Dear colleague,

The rate at which silylene and disilane make trisilane depends on what happens to the energised adduct after it forms. Below I derive the two rate coefficients for this competition, one for stabilised trisilane and one for the new exit channel. I then show how they enter your measured yields.

## 1. Scheme and premises

The model has four elementary steps:

$$
\begin{aligned}
\mathrm{SiH_2+Si_2H_6} &\xrightarrow{k_c} \mathrm{Si_3H_8^*} && \text{(association by insertion)}\\
\mathrm{Si_3H_8^*} &\xrightarrow{k_b} \mathrm{SiH_2+Si_2H_6} && \text{(return)}\\
\mathrm{Si_3H_8^*} &\xrightarrow{k_a} \mathrm{SiH_4+SiH_3SiH} && \text{(exit)}\\
\mathrm{Si_3H_8^*+M} &\xrightarrow{w} \mathrm{Si_3H_8+M} && \text{(stabilisation)}
\end{aligned}
$$

The star marks the energised adduct and M is any bath molecule. The premises are these.

1. All energised adducts share the same constants $k_a$, $k_b$ and $w$, which do not depend on the age of the adduct. Section 7 relaxes the first half of this premise.
2. One stabilising collision removes enough energy to end both unimolecular channels. Its rate is $w=k_M[\mathrm M]$, with $k_M$ independent of pressure.
3. Stabilised trisilane is not energised again, and the exit products do not recombine, during the time considered.
4. Disilane and bath gas are in such excess over silylene that their densities stay constant. Temperature is constant too.

Densities are numbers of molecules per volume. I write $s$ for silylene, $D$ for disilane and $n$ for the energised adduct. The coefficient $k_c$ counts every formation of an energised adduct, including those that later return. It has the unit volume per time, while $k_a$, $k_b$ and $w$ are first-order rates. All four are positive.

## 2. The fate of one adduct

Let $P(t)$ be the probability that an adduct formed at time zero is still energised at time $t$. In a short interval $dt$ it leaves by one of three mutually exclusive routes, with total probability $\Gamma\,dt$, where

$$
\Gamma = w+k_a+k_b .
$$

Hence $P(t+dt)=P(t)(1-\Gamma\,dt)$ to first order in $dt$, so $dP/dt=-\Gamma P$. With $P(0)=1$ this gives $P(t)=e^{-\Gamma t}$.

The probability of being stabilised between $t$ and $t+dt$ is the probability of having survived to $t$, times $w\,dt$. Summing over all times gives the stabilisation yield per adduct formed:

$$
\phi_s=\int_0^\infty w\,e^{-\Gamma t}\,dt=\frac{w}{w+k_a+k_b}.
$$

The same integral with $k_a$ or $k_b$ in place of $w$ gives the other two yields:

$$
\phi_e=\frac{k_a}{w+k_a+k_b},\qquad
\phi_b=\frac{k_b}{w+k_a+k_b}.
$$

The three numerators add up to the denominator, so $\phi_s+\phi_e+\phi_b=1$. Every adduct is accounted for.

## 3. From yields to rate coefficients

Your rate equations contain densities, so we need the population of adducts. It gains by association and loses by the three routes:

$$
\frac{dn}{dt}=k_c\,sD-\Gamma n .
$$

Suppose first that a steady source holds $s$ constant. The solution with $n(0)=0$ is

$$
n(t)=\frac{k_c\,sD}{\Gamma}\left(1-e^{-\Gamma t}\right),
$$

as substitution confirms: the derivative is $k_c\,sD\,e^{-\Gamma t}$, and so is $k_c\,sD-\Gamma n$. For $t\gg1/\Gamma$ the exponential vanishes and $n=k_c\,sD/\Gamma$.

Trisilane appears at the rate $wn$ and the exit products at the rate $k_a n$. Define the effective coefficients by $wn=k_{\rm stab}\,sD$ and $k_a n=k_{\rm exit}\,sD$. Inserting the steady $n$ gives the result:

$$
\boxed{\;k_{\rm stab}=\frac{k_c\,w}{w+k_a+k_b},\qquad
k_{\rm exit}=\frac{k_c\,k_a}{w+k_a+k_b}\;}
$$

These are $k_c\phi_s$ and $k_c\phi_e$, in agreement with the single-adduct argument. The coefficient for net consumption of silylene by disilane is their sum,

$$
k_{\rm net}=k_{\rm stab}+k_{\rm exit}=k_c\,\frac{w+k_a}{w+k_a+k_b}=k_c(1-\phi_b).
$$

It is smaller than $k_c$ because returning adducts give the silylene back.

## 4. When silylene decays

In a pulsed experiment $s$ is not constant. Let silylene start at density $s_0$ with no adduct present. Let it associate at the rate $a=k_cD$, and let it disappear by all other first-order processes at the rate $L\ge0$. With $b=a+L$ the equations are

$$
\frac{ds}{dt}=-bs+k_bn,\qquad \frac{dn}{dt}=as-\Gamma n .
$$

A solution in which both densities vary as $e^{-\lambda t}$ requires $(b-\lambda)s=k_bn$ and $(\Gamma-\lambda)n=as$. Multiplying the two conditions and cancelling $sn$ gives

$$
(b-\lambda)(\Gamma-\lambda)=a k_b .
$$

Call the left side minus the right side $f(\lambda)$. At $\lambda=0$ it is $b\Gamma-ak_b$, which is positive because $b\ge a$ and $\Gamma>k_b$. At $\lambda=b$ and at $\lambda=\Gamma$ it equals $-ak_b<0$. For large $\lambda$ it is positive again. So there are two positive roots: $\lambda_1$ lies below both $b$ and $\Gamma$, and $\lambda_2$ lies above both. The quadratic formula gives

$$
\lambda_{1,2}=\tfrac12\left[b+\Gamma\mp\sqrt{(b-\Gamma)^2+4ak_b}\right].
$$

The condition $n(0)=0$ makes $n$ proportional to $e^{-\lambda_1t}-e^{-\lambda_2t}$. The initial slope $dn/dt=as_0$ fixes the factor:

$$
n(t)=\frac{a s_0}{\lambda_2-\lambda_1}\left(e^{-\lambda_1t}-e^{-\lambda_2t}\right).
$$

The second rate equation then yields $s=(dn/dt+\Gamma n)/a$, that is,

$$
s(t)=\frac{s_0}{\lambda_2-\lambda_1}\left[(\Gamma-\lambda_1)e^{-\lambda_1t}+(\lambda_2-\Gamma)e^{-\lambda_2t}\right].
$$

Once the faster exponential has died out relative to the slower one, $n/s=a/(\Gamma-\lambda_1)$. The instantaneous stabilisation coefficient is therefore

$$
\frac{wn}{sD}=\frac{k_cw}{\Gamma-\lambda_1}
=k_{\rm stab}\left(1+\delta\right),\qquad
\delta=\frac{\lambda_1}{\Gamma-\lambda_1}.
$$

The same factor multiplies $k_{\rm exit}$. Since $\lambda_1<b$, and since $x/(\Gamma-x)$ rises with $x$ below $\Gamma$, we have

$$
0<\delta<\frac{b}{\Gamma-b}\qquad\text{if } b<\Gamma .
$$

So the boxed coefficients describe the decaying system to within this bound, after the initial transient. The correction is therefore small if $b\ll\Gamma$.

## 5. Final yields of a silylene pulse

If you measure the products after all silylene has gone, the correction $\delta$ drops out altogether. To see this, integrate both equations of Section 4 from zero to infinity, and write $S=\int_0^\infty s\,dt$ and $N=\int_0^\infty n\,dt$. Both densities end at zero because both roots are positive. Thus

$$
-s_0=-(a+L)S+k_bN,\qquad 0=aS-\Gamma N .
$$

The second equation gives $N=aS/\Gamma$. Inserting this into the first gives

$$
s_0=\left(L+a-\frac{ak_b}{\Gamma}\right)S
=\left(L+\frac{a(w+k_a)}{\Gamma}\right)S .
$$

The fraction of the initial silylene that ends as stabilised trisilane is $Y_s=wN/s_0$. With $a=k_cD$ it becomes

$$
Y_s=\frac{aw/\Gamma}{L+a(w+k_a)/\Gamma}
=\frac{k_{\rm stab}D}{L+(k_{\rm stab}+k_{\rm exit})D}.
$$

In the same way,

$$
Y_e=\frac{k_{\rm exit}D}{L+(k_{\rm stab}+k_{\rm exit})D},\qquad
Y_L=\frac{L}{L+(k_{\rm stab}+k_{\rm exit})D},
$$

for the exit channel and for the other losses. No steady-state assumption entered. Within the premises, the boxed coefficients give these final yields exactly, whatever the ratio of $b$ to $\Gamma$.

Counting returns gives the same answer. A free silylene associates with probability $q=a/(a+L)$ before it is lost otherwise. The adduct is stabilised with probability $\phi_s$ or returns the silylene for another attempt with probability $\phi_b$. Therefore

$$
Y_s=q\phi_s\sum_{j=0}^{\infty}(q\phi_b)^j=\frac{q\phi_s}{1-q\phi_b}.
$$

Multiplying numerator and denominator by $(a+L)\Gamma$ gives $aw/[(a+L)\Gamma-ak_b]$, which is the expression found above.

Please keep the two kinds of yield apart. The yield $\phi_s$ is per adduct formed, whereas $Y_s$ is per silylene supplied. For $L=0$ the latter becomes $w/(w+k_a)$, which no longer contains $k_b$, because each returned silylene reacts again until it reaches a product.

## 6. What a pressure series tells you

For an ideal gas $[\mathrm M]=p/(k_BT)$, so $w=k_Mp/(k_BT)$ is proportional to pressure. The limits follow from the boxed result.

| Limit | $k_{\rm stab}$ | $k_{\rm exit}$ |
|---|---|---|
| $w\ll k_a+k_b$ | $k_cw/(k_a+k_b)$ | $k_ck_a/(k_a+k_b)$ |
| $w\gg k_a+k_b$ | $k_c$ | $k_ck_a/w$ |

At $w=k_a+k_b$ the denominator is $2(k_a+k_b)$. There $k_{\rm stab}$ is half its high-pressure limit and $k_{\rm exit}$ is half its low-pressure limit. The corresponding pressure is

$$
p_{1/2}=\frac{k_BT\,(k_a+k_b)}{k_M}.
$$

The net coefficient rises with pressure, since

$$
\frac{dk_{\rm net}}{dw}=\frac{k_ck_b}{(w+k_a+k_b)^2}>0 .
$$

Stabilisation thus gains more than the exit channel loses, and the difference comes from adducts that would have returned.

Two straight lines extract the parameters. Taking the reciprocal of $k_{\rm stab}$, and dividing one boxed coefficient by the other, gives

$$
\frac1{k_{\rm stab}}=\frac1{k_c}+\frac{k_a+k_b}{k_ck_M}\,\frac1{[\mathrm M]},
\qquad
\frac{k_{\rm stab}}{k_{\rm exit}}=\frac{k_M}{k_a}\,[\mathrm M].
$$

The intercept of the first line gives $k_c$, and its slope divided by its intercept gives $(k_a+k_b)/k_M$. The slope of the second line gives $k_M/k_a$. Subtracting $k_a/k_M$ from $(k_a+k_b)/k_M$ leaves $k_b/k_M$.

The absolute values of $k_a$ and $k_b$ do not follow from such a series. If $k_a$, $k_b$ and $k_M$ are all multiplied by the same factor, it cancels from both boxed fractions at every pressure. Since the series gives the ratios $k_a/k_M$ and $k_b/k_M$, an independent value of any one of the three constants sets the time scale.

## 7. A check for a spread of adduct energies

Now let the adducts form in a finite number of classes $i$, with fractions $f_i$ that add up to one. Each class keeps its own total unimolecular rate $K_i=k_{a,i}+k_{b,i}>0$ until it reacts or is stabilised, and $w$ is common to all. The argument of Section 2 holds for each class, so

$$
k_{\rm stab}=k_c\left\langle\frac{w}{w+K}\right\rangle,
$$

where the brackets denote the average with weights $f_i$. From your data, form the apparent rate

$$
K_{\rm app}=w\left(\frac{k_c}{k_{\rm stab}}-1\right).
$$

With a single class, $K_{\rm app}=k_a+k_b$ at every pressure. With several classes, set $u=1/w$, so that $k_{\rm stab}/k_c=\langle1/(1+uK)\rangle$. At high pressure $u\to0$, and this average is $1-u\langle K\rangle$ to first order. Its reciprocal is $1+u\langle K\rangle$, hence $K_{\rm app}\to\langle K\rangle$. At low pressure $u\to\infty$, and the average approaches $\langle1/K\rangle/u$, hence $K_{\rm app}\to1/\langle1/K\rangle$.

The Cauchy–Schwarz inequality gives $\langle K\rangle\langle1/K\rangle\ge1$, with equality only if all populated classes have the same $K$. A spread therefore makes the high-pressure value of $K_{\rm app}$ larger than the low-pressure value. Since $w$ enters $K_{\rm app}$ as a factor, $K_{\rm app}/k_M$ serves equally well when $k_M$ is unknown.

## 8. A numerical illustration

Take a model gas at 700 K and 1000 Pa that contains 1 % disilane. The rate parameters are assumed values for a model of the silylene–disilane system, with one class of adducts:

- association, $k_c=$ 2 × 10⁻¹⁰ cm³ s⁻¹ (assumed)
- stabilisation, $k_M=$ 3 × 10⁻¹⁰ cm³ s⁻¹ (assumed)
- exit, $k_a=$ 2 × 10⁷ s⁻¹ (assumed)
- return, $k_b=$ 5 × 10⁷ s⁻¹ (assumed)
- other silylene losses, $L=$ 5 × 10⁴ s⁻¹ (assumed)

The ideal-gas law gives $[\mathrm M]=$ 1.03 × 10¹⁷ cm⁻³, so $w=k_M[\mathrm M]=$ 3.10 × 10⁷ s⁻¹. The total decay rate of the adduct is $\Gamma=$ 1.01 × 10⁸ s⁻¹, which corresponds to a mean lifetime $1/\Gamma$ of 9.90 ns. The boxed formulas then give

- $k_{\rm stab}=$ 6.14 × 10⁻¹¹ cm³ s⁻¹
- $k_{\rm exit}=$ 3.96 × 10⁻¹¹ cm³ s⁻¹

For a silylene pulse in this gas, $a=k_cD=$ 2.07 × 10⁵ s⁻¹. The yields of Sections 2 and 5 are as follows.

| Fate | Per adduct formed | Per silylene supplied |
|---|---|---|
| Stabilised trisilane | 0.307 | 0.411 |
| Exit to silane and SiH₃SiH | 0.198 | 0.265 |
| Return to reactants | 0.495 | – |
| Other silylene losses | – | 0.324 |

The half-value pressure is $p_{1/2}=$ 2260 Pa. The chosen pressure lies below it, so less than half of the adducts are stabilised. During the decay, the instantaneous coefficients exceed the boxed ones by $\delta=$ 0.153 %, within the bound of 0.255 % from Section 4. In this model gas, raising the pressure at fixed temperature shifts the product ratio towards trisilane in direct proportion to $p$, as $k_{\rm stab}/k_{\rm exit}=w/k_a$ requires.

Pressure is varied in the figure, which shows $k_{\rm stab}$, $k_{\rm exit}$ and their sum $k_{\rm net}$ at 700 K, with $k_c$, $k_M$, $k_a$ and $k_b$ fixed at the values listed above. The exit channel dominates at low pressure and stabilisation at high pressure, and at $p_{1/2}$ the coefficient $k_{\rm stab}$ reaches half of $k_c$. The net coefficient rises throughout and approaches $k_c$ as fewer adducts return.

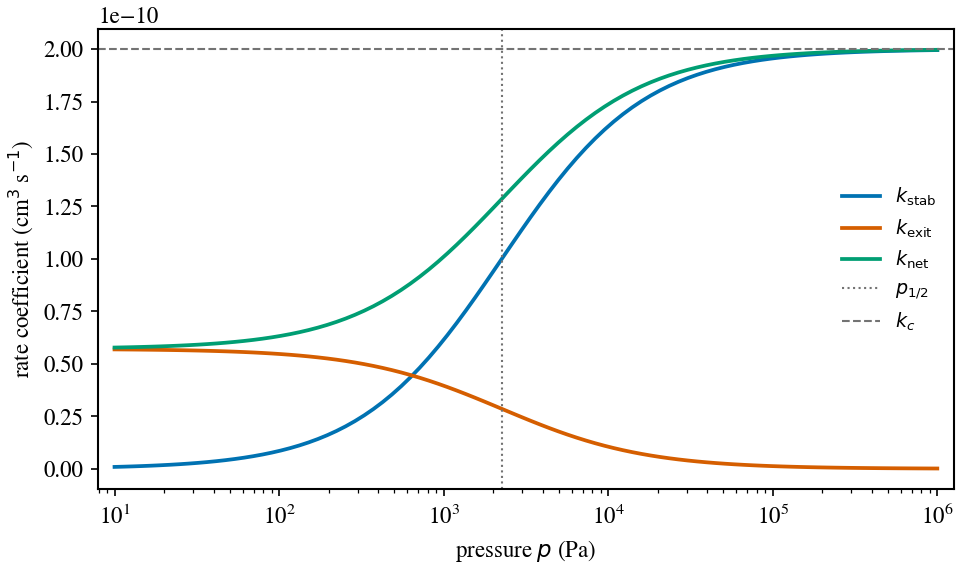

With best regards